# Exact Poisson limits for soft-error rates

I count soft errors during an exposure $X$ and want limits on the rate $\lambda$, the mean number of events per unit exposure. I work from four premises.

1. The numbers of events in disjoint stretches of exposure are independent.
2. A step $dX$ contains one event with probability $\lambda\,dX+o(dX)$ and more than one with probability $o(dX)$. The rate $\lambda\ge 0$ is constant.
3. Each event is recorded once, and nothing else is recorded.
4. The exposure $X>0$, the confidence level $1-\alpha$ with $0<\alpha<1$, and the kind of interval are fixed before the count is known.

I write $K$ for the random count, $k$ for its observed value, and $\mu=\lambda X$. The *coverage* of a rule for making intervals is the probability, at a fixed true $\mu$, that the interval made from $K$ contains $\mu$. I call a rule *exact* at level $1-\alpha$ if its coverage, calculated from the distribution of $K$ itself, is at least $1-\alpha$ for every $\mu\ge0$.

## Problem 1. The distribution of the count

Find the probability $p_n$ of $n$ events in the exposure $X$. Identify $X$ and $\lambda$ for $N$ identical latches that upset independently under a neutron fluence $\Phi$.

**Solution.** I can reach $n$ events at $X+dX$ by having $n$ already and adding none, or by having $n-1$ and adding one. By premises 1 and 2, the other routes together have probability $o(dX)$, so

$$p_n(X+dX)=p_n(X)\,(1-\lambda\,dX)+p_{n-1}(X)\,\lambda\,dX+o(dX).$$

Letting $dX\to0$ gives

$$\frac{dp_n}{dX}=\lambda\,(p_{n-1}-p_n),$$

with $p_{-1}=0$, $p_0(0)=1$ and $p_n(0)=0$ for $n\ge1$. I substitute $p_n=e^{-\lambda X}q_n$, which leaves $dq_n/dX=\lambda q_{n-1}$. Starting from $q_0=1$, repeated integration gives $q_n=(\lambda X)^n/n!$. The count therefore has the Poisson distribution

$$p_n(\mu)=\frac{\mu^n e^{-\mu}}{n!}.\tag{1}$$

The exponential series gives $\sum_n p_n=1$ and $\sum_n n\,p_n=\mu$, so $K/X$ is an unbiased estimator of $\lambda$.

For the latches I define the cross-section $\sigma$ by saying that one latch upsets with probability $\sigma\,d\Phi$ in a small fluence step $d\Phi$. To first order in the step, the array then has one upset with probability $N\sigma\,d\Phi$. Comparison with premise 2 gives

$$X=N\Phi,\qquad \lambda=\sigma,\qquad \mu=\sigma N\Phi.\tag{2}$$

## Problem 2. The two tails as chi-squared integrals

Define the tails, each including the observed count, by

$$F_k(\mu)=P(K\le k),\qquad Q_k(\mu)=P(K\ge k).$$

Express them through the chi-squared distribution and find how they vary with $\mu$.

**Solution.** Differentiating (1) gives $dp_n/d\mu=p_{n-1}-p_n$. When I sum this from $n=0$ to $k$, the terms cancel in pairs and one remains:

$$\frac{dF_k}{d\mu}=-p_k(\mu)=-\frac{\mu^k e^{-\mu}}{k!}.$$

Since $F_k(0)=1$,

$$F_k(\mu)=1-\int_0^\mu\frac{t^k e^{-t}}{k!}\,dt.\tag{3}$$

The integral over the whole positive axis equals 1. Thus $F_k$ falls continuously and strictly from 1 to 0 as $\mu$ runs from 0 to infinity.

The chi-squared distribution function with $\nu$ degrees of freedom is

$$G_\nu(y)=\int_0^y\frac{u^{\nu/2-1}e^{-u/2}}{2^{\nu/2}\,\Gamma(\nu/2)}\,du.$$

My convention for its quantile is that $\chi^2(p;\nu)$ has probability $p$ *below* it, so that $G_\nu(\chi^2(p;\nu))=p$. For even $\nu=2m$, the substitution $u=2t$ cancels the factor $2^m$:

$$G_{2m}(2\mu)=\int_0^\mu\frac{t^{m-1}e^{-t}}{(m-1)!}\,dt.$$

This is the integral in (3) when $m=k+1$. For the other tail I use $Q_k=1-F_{k-1}$, which calls for $m=k$. Hence

$$F_k(\mu)=1-G_{2k+2}(2\mu)\quad(k\ge0),\qquad Q_k(\mu)=G_{2k}(2\mu)\quad(k\ge1).\tag{4}$$

For $k\ge1$ the tail $Q_k$ rises strictly from 0 to 1. For $k=0$ it equals 1 at every $\mu$.

I can read the different degrees of freedom directly from the events. Having at least $k$ events means that event number $k$ arrived within the exposure. Having at most $k$ means that event number $k+1$ did not. The two tails concern successive events, and each event adds two degrees of freedom in (4).

## Problem 3. Inverting the tails

Choose a tail probability $a$ with $0<a<1$. After observing $k$, keep those values of $\mu$ for which both $F_k(\mu)\ge a$ and $Q_k(\mu)\ge a$. Find the ends of this set, and write the central limits on $\lambda$, defined by $a=\alpha/2$.

**Solution.** Because $F_k$ falls strictly, the first condition is equivalent to $\mu\le\mu_U(k)$, where $F_k(\mu_U)=a$. By (4) this means $G_{2k+2}(2\mu_U)=1-a$, so

$$\mu_U(k)=\tfrac12\,\chi^2(1-a;\,2k+2).\tag{5}$$

For $k\ge1$ the tail $Q_k$ rises strictly, and the second condition is equivalent to $\mu\ge\mu_L(k)$, where $Q_k(\mu_L)=a$. By (4),

$$\mu_L(k)=\tfrac12\,\chi^2(a;\,2k).\tag{6}$$

At $k=0$ the second condition excludes nothing, since $Q_0=1$. I therefore have $\mu_L(0)=0$.

For $a<1/2$ the limits come in the right order. The two tails share the term $p_k$, so $F_k+Q_k=1+p_k$. For $k\ge1$, evaluation at $\mu_L$ gives $F_k(\mu_L)>1-a>a$, and therefore $\mu_L<\mu_U$. For $k=0$ the order follows from $\mu_U(0)>0$. Both limits also increase with $k$, because $F_{k+1}>F_k$ and $Q_{k+1}<Q_k$ at each $\mu>0$.

Setting $a=\alpha/2$ and dividing by $X$, I obtain the central limits

$$\boxed{\;\lambda_L=\frac{\chi^2(\alpha/2;\,2k)}{2X},\qquad \lambda_U=\frac{\chi^2(1-\alpha/2;\,2k+2)}{2X},\qquad \lambda_L=0\ \text{ at }k=0.\;}\tag{7}$$

For all numerical work I take $\alpha$ = 0.05, a confidence level of 95 %. The central limits on the mean count are then as follows.

| $k$ | $\mu_L=\lambda_L X$ | $\mu_U=\lambda_U X$ |
|---|---|---|
| 0 | 0 | 3.69 |
| 1 | 0.0253 | 5.57 |
| 2 | 0.242 | 7.22 |
| 3 | 0.619 | 8.77 |
| 4 | 1.09 | 10.2 |
| 5 | 1.62 | 11.7 |
| 6 | 2.20 | 13.1 |
| 7 | 2.81 | 14.4 |
| 8 | 3.45 | 15.8 |

## Problem 4. Proof of the coverage

(a) Show that the rule (7) is exact at level $1-\alpha$.

(b) Let $V(k)\ge0$ be any upper limit that does not decrease with $k$ and satisfies $P(V(K)<\mu)\le a$ for every $\mu$. Show that $V(k)\ge\mu_U(k)$.

**Solution.** (a) If $\mu=0$, the count is zero with probability 1, and its interval contains 0. I now fix $\mu>0$ and treat the two ways of missing it separately.

The upper limit lies below $\mu$ for those counts $n$ that satisfy $F_n(\mu)<a$. Since $F_n(\mu)$ increases with $n$ towards 1, these counts form either an empty set or a set $\{0,1,\dots,n_1\}$. In the first case the probability of this miss is zero. In the second it is

$$P(K\le n_1)=F_{n_1}(\mu)<a,$$

where the inequality holds because $n_1$ belongs to the set.

The lower limit lies above $\mu$ for those counts that satisfy $Q_n(\mu)<a$. Since $Q_n(\mu)$ decreases with $n$ from 1 towards 0, these form a set $\{n_2,n_2+1,\dots\}$, whose probability is

$$P(K\ge n_2)=Q_{n_2}(\mu)<a.$$

With $a=\alpha/2$ the two probabilities add to less than $\alpha$. Consequently

$$P(\lambda_L\le\lambda\le\lambda_U)\ge1-\alpha\tag{8}$$

for every $\lambda\ge0$. In (8) the limits are the random quantities and the rate is fixed. The proof used premises 1 to 4 and placed no condition on the size of the count.

(b) Suppose that $V(k)<\mu_U(k)$ for some $k$, and choose a true mean $\mu$ strictly between the two. Each count $n\le k$ then gives $V(n)\le V(k)<\mu$, so

$$P(V(K)<\mu)\ge F_k(\mu)>F_k(\mu_U(k))=a.$$

This contradicts the condition on $V$. Thus (5) is the smallest nondecreasing upper limit whose probability of a miss is at most $a$. In particular, I cannot replace $2k+2$ by $2k$ in (5), because that would lower the limit at $k\ge1$ to $\mu_U(k-1)$.

## Problem 5. One-sided limits and zero events

Find the one-sided upper limit at level $1-\alpha$. Evaluate it at $k=0$ and compare it with the upper end of the central interval.

**Solution.** For a one-sided limit I set the lower end to zero for every count. A miss at the lower end is then impossible, and I can give the whole of $\alpha$ to the upper end. Equation (5) with $a=\alpha$ yields

$$\lambda_+=\frac{\chi^2(1-\alpha;\,2k+2)}{2X}.\tag{9}$$

The argument for the upper limit in Problem 4(a) shows that its coverage is at least $1-\alpha$.

At $k=0$ there are two degrees of freedom. The integral is elementary, $G_2(y)=1-e^{-y/2}$, and its inverse is $\chi^2(p;2)=-2\ln(1-p)$. Therefore

$$\boxed{\;\lambda_+=-\frac{\ln\alpha}{X}\qquad(k=0).\;}\tag{10}$$

I get the same result directly from (1). The probability of no event is $e^{-\lambda X}$. It equals $\alpha$ at the rate (10) and is smaller than $\alpha$ at every higher rate.

The central interval (7) at $k=0$ runs instead from 0 to

$$\lambda_U=-\frac{\ln(\alpha/2)}{X},\qquad\text{so that}\qquad\frac{\lambda_U}{\lambda_+}=1+\frac{\ln2}{\ln(1/\alpha)}.\tag{11}$$

At my confidence level, $\lambda_+X$ = 2.996 and $\lambda_UX$ = 3.689, and their ratio is 1.23. Both intervals start at zero, so a zero-event limit has to be labelled as one-sided or central to be unambiguous.

## Problem 6. Choosing the interval after the count

Suppose I break premise 4 by reporting (10) when the count is zero and (7) otherwise. Calculate the coverage of this mixed rule at a true mean $\mu=3$, and compare it with that of the central rule.

**Solution.** I take the central rule first. Its smallest upper limit is $\mu_U(0)$ = 3.69, which exceeds 3, so no count produces a miss at the upper end. The table gives $\mu_L(7)$ = 2.81, below 3, and $\mu_L(8)$ = 3.45, above 3. The interval thus contains the true mean for the counts 0 to 7, and the coverage is $F_7(3)$ = 0.988.

The mixed rule has the same intervals for $k\ge1$. At $k=0$ its upper limit is 2.996, which is below 3, so the zero count becomes a miss. The coverage drops to $F_7(3)-e^{-3}$ = 0.938, less than the stated 0.95.

The mixed rule is therefore not exact at level $1-\alpha$, although (7) and (9) each are. To keep the proved coverage, I choose between them before the run.

## Problem 7. The exposure needed to demonstrate a target

A design is to be accepted if the count is at most a number $c$ fixed in advance. Find the smallest exposure for which acceptance implies $\lambda_+\le\lambda_0$, where $\lambda_0>0$ is a target rate. Find also the probability of acceptance when the true rate is $r\lambda_0$.

**Solution.** The limit (9) increases with the count, so it is enough to impose the condition at $k=c$. Solving for the exposure gives

$$X_c=\frac{\chi^2(1-\alpha;\,2c+2)}{2\lambda_0},\qquad X_0=-\frac{\ln\alpha}{\lambda_0}.\tag{12}$$

At this exposure the true mean count is $r\lambda_0X_c$, and the probability of acceptance is

$$A_c(r)=F_c\!\left(\tfrac r2\,\chi^2(1-\alpha;\,2c+2)\right),\qquad A_0(r)=\alpha^{\,r}.\tag{13}$$

By construction $A_c(1)=\alpha$. Since $F_c$ falls with its argument, a design whose rate exceeds the target is accepted with probability less than $\alpha$.

For a design that meets the target I assume $r$ = 0.25. The plan with $c=0$ needs $\lambda_0X_0$ = 3.00 and accepts this design with probability 0.473. The plan with $c=2$ needs $\lambda_0X_2$ = 6.30 and accepts it with probability 0.790. Multiplying the exposure by 2.10 thus raises its chance of acceptance, with the same bound $\alpha$ on accepting a design above the target.

The two acceptance curves (13), plotted against $r$ at fixed $\alpha$ = 0.05, both fall from 1 and cross at the target rate $r=1$, where each equals $\alpha$. The longer plan, $c=2$, is more likely to accept a design with $0<r<1$ and less likely to accept one with $r>1$. With either plan, a design that only just meets the target is usually rejected.

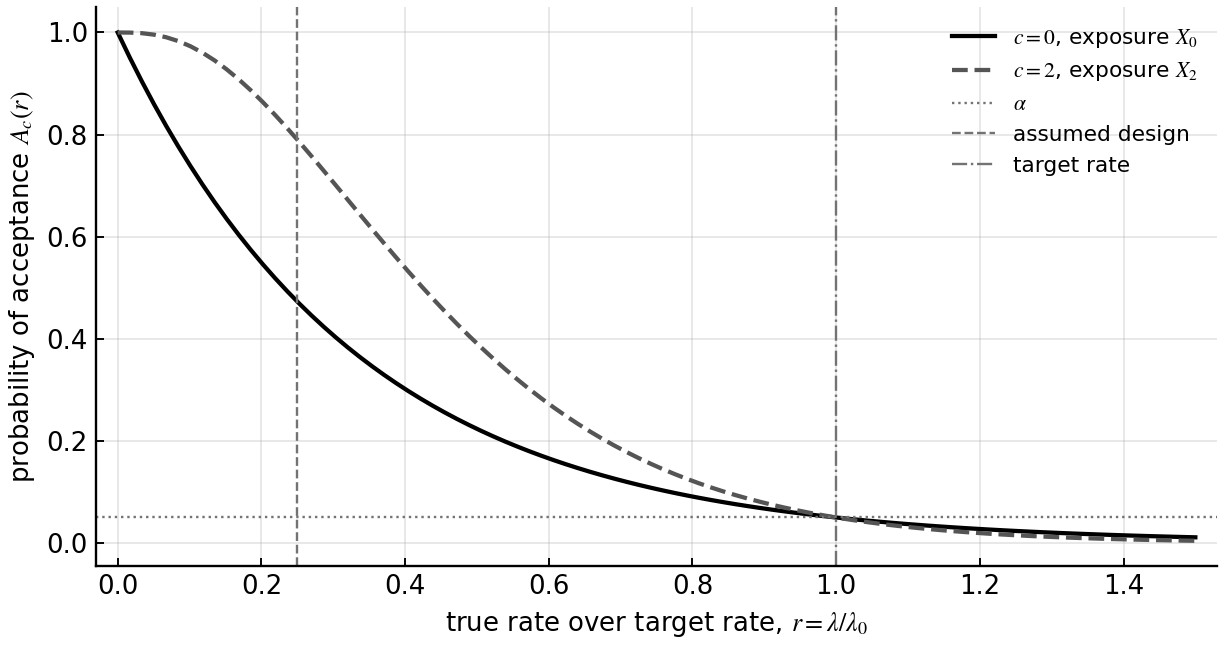

## Problem 8. No latch upsets after a neutron exposure

A test array of latches shows zero upsets after a neutron fluence $\Phi$ = 10¹⁰ cm⁻². The fluence and a one-sided limit at 95 % confidence were chosen beforehand, and premises 1 to 4 hold.

For the model I assume $N$ = 10⁶ identical latches in the array and $M$ = 2 × 10⁷ latches of the same kind in a product. I assume a neutron flux in service of $\phi$ = 10 cm⁻² per hour, and a budget of $R_0$ = 10 FIT for the product's neutron-induced latch upsets. One FIT is one event per $10^9$ hours. I also assume that the beam and the service environment have the same spectral shape and directions of incidence, and that the latches operate under the same conditions, so that one $\sigma$ applies to both.

(a) Find the upper limits on the cross-sections of the array and of one latch.

(b) Find the upper limit on the product's upset rate.

(c) Decide whether the run demonstrates the budget, and find the fluence that a new run would need.

**Solution.** (a) For the array as a whole, the exposure is $\Phi$ and the rate is the total cross-section $\Sigma=N\sigma$. Equation (10) gives

$$\Sigma_+=-\frac{\ln\alpha}{\Phi},\qquad \sigma_+=-\frac{\ln\alpha}{N\Phi}.$$

The limit for the array is $\Sigma_+$ = 3.00 × 10⁻¹⁰ cm², which uses none of the assumed numerical parameters. With the assumed $N$, the exposure (2) is $X$ = 1.00 × 10¹⁶ cm⁻², and the limit per latch is $\sigma_+$ = 3.00 × 10⁻¹⁶ cm². Had I chosen the central interval beforehand, (11) would have given the range from 0 to 3.69 × 10⁻¹⁶ cm² per latch.

(b) In a service time $t$ the product collects the exposure $M\phi t$. Its mean number of upsets per unit time is therefore $R=M\phi\sigma$. Multiplying both $\sigma$ and its limit by the fixed positive number $M\phi$ leaves the coverage unchanged, so

$$R_+=M\phi\,\sigma_+=-\frac MN\,\frac{\ln\alpha}{T},\qquad T=\frac{\Phi}{\phi}.$$

Here $T$ = 1.00 × 10⁹ hours is the service time in which the array would receive the test fluence. For the model product I find $R_+$ = 59.9 FIT.

(c) This limit exceeds the budget, so the run does not demonstrate it. To check the conclusion, I convert the budget to a cross-section, $\sigma_0=R_0/(M\phi)$ = 5.00 × 10⁻¹⁷ cm². Latches with this cross-section would have a mean count of 0.500 in the run. They would show no upset with probability 0.607, which is greater than $\alpha$, so the zero count does not exclude them.

For a new run I use (12) with $\lambda_0=\sigma_0$ and divide by $N$. A plan that accepts zero upsets needs a fluence of 5.99 × 10¹⁰ cm⁻², which is 5.99 times the present one. A plan that accepts up to two upsets needs 1.26 × 10¹¹ cm⁻².

From the run in hand, zero upsets after 10¹⁰ cm⁻², I report a one-sided 95 % upper limit of **3.00 × 10⁻¹⁰ cm² for the array**. With the assumed model parameters, this is **3.00 × 10⁻¹⁶ cm² per latch** and **59.9 FIT for the product**.